An Ewald sum splits one electrostatic energy into pieces that depend on a free parameter $\eta$, though their total does not. Here the model is an fcc lattice of point charges $Q=2$, one per cell, in a uniform neutralizing background. Read the plot from the bottom up.

**1. The black curve.** It holds the two terms that need no lattice sum: the self term, which pulls it down on the right, and the background term, which pulls it down on the left. Neither knows where the ions sit; only $Q$, $\eta$ and the cell volume $V$ enter.

**2. The bands.** Each band's vertical thickness is one contribution, stacked on what lies below. Follow the "12" band to the right: it thins out as larger $\eta$ screens the neighbours more strongly. The bands from reciprocal vectors $G$ do the opposite.

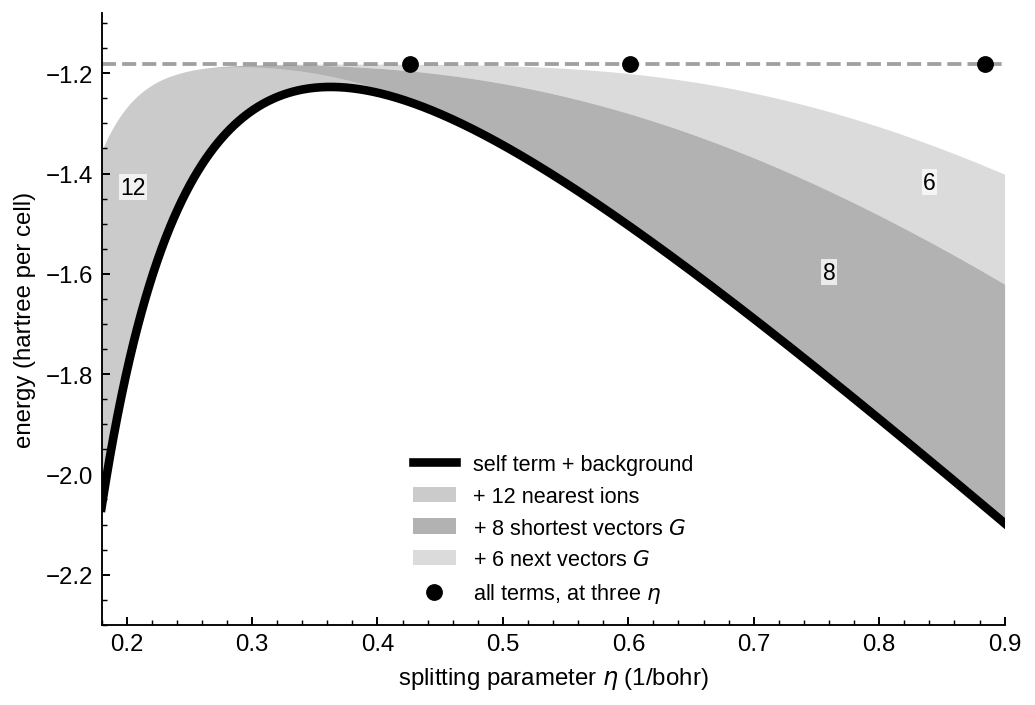

**3. The dashed line.** The dots, computed with all terms, fix its level. White space between the top of the stack and this line is what the truncated sum still misses: farther ions on the left, longer $G$ on the right. Find the stretch of $\eta$ where the white space closes. There, 26 lattice terms are enough to the precision of the plot.

**4. The peak.** Every band pushes upward, because like charges repel and each $G$ term carries a squared modulus. So the black curve lies below the total at every $\eta$, and its maximum is the tightest lower bound it offers. Setting the slope to zero gives $\eta=\sqrt{\pi}/V^{1/3}$ and

$$E \ge -\frac{3Q^2}{2V^{1/3}}.$$

With $V=116.8$ bohr³, this is $-1.23$ hartree. Now measure the gap from the peak up to the dashed line: about 0.05 hartree, some 4% of the total.

That gap is the only place where the fcc arrangement enters. Any other lattice with one such ion per cell and the same $V$ has the same black curve, so its dashed line must also lie above this peak.

The run behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.6 GHz. The host was shared with other jobs.
